Atoms 0 and 1 of a model element are held 4 bohr apart while atom 2 travels past on a straight line parallel to their axis. The pair's dispersion coefficient follows the D3 scheme: a weighted mean of reference values $C_{ij}$, where $i$ and $j$ are the coordination numbers of the two atoms. Each neighbour contributes a smooth count between 0 and 1.

**Problem.** From the salmon curve, find the distance $R_{1/2}$ at which a neighbour counts as one half. Then find how close the path must run for atom 2 to be counted more than half by both atoms at once.

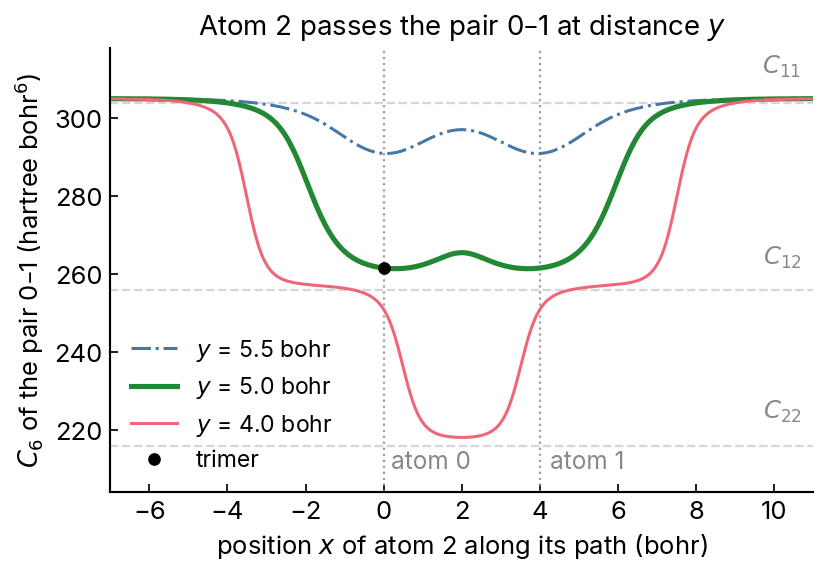

**Solution.** Follow atom 2 from the left. Far out, each atom of the pair counts only the other, so the coefficient is near $C_{11}$. The first salmon drop is half complete at $x\approx-3.5$ bohr. Atom 0 then has a coordination number of about 1.5, midway between references, so

$$R_{1/2}\approx\sqrt{3.5^2+4.0^2}\approx5.3\ \text{bohr}.$$

On the shoulder that follows, atom 0 has gained a neighbour and atom 1 has not. The second drop is atom 1's turn. Read its midpoint between $C_{12}$ and $C_{22}$, measure the distance to atom 1 at $(4,0)$, and the same $R_{1/2}$ returns.

Both atoms count atom 2 equally at $x=2$ bohr. For each count to exceed one half there,

$$y<\sqrt{R_{1/2}^2-2^2}\approx4.9\ \text{bohr}.$$

**Check on the other passes.** The green path lies just outside this limit. Where salmon has its floor, green has a hump, because the reference weights switch more steeply than the counts. At the trimer point atom 0 counts atom 2 as 0.74, which gives its reference 2 a weight of 0.87. At $x=2$ bohr both atoms count it as 0.46, but each reference 2 gets only 0.41. Two such partial steps lower the coefficient less than one nearly complete step. Equal weights for references 1 and 2 on both atoms would give

$$\tfrac14(C_{11}+2C_{12}+C_{22})\approx258\ \text{hartree bohr}^6.$$

The hump stands above this, as it should with both counts slightly below one half. The blue path never comes within $R_{1/2}$ of either atom, which leaves only two shallow dips.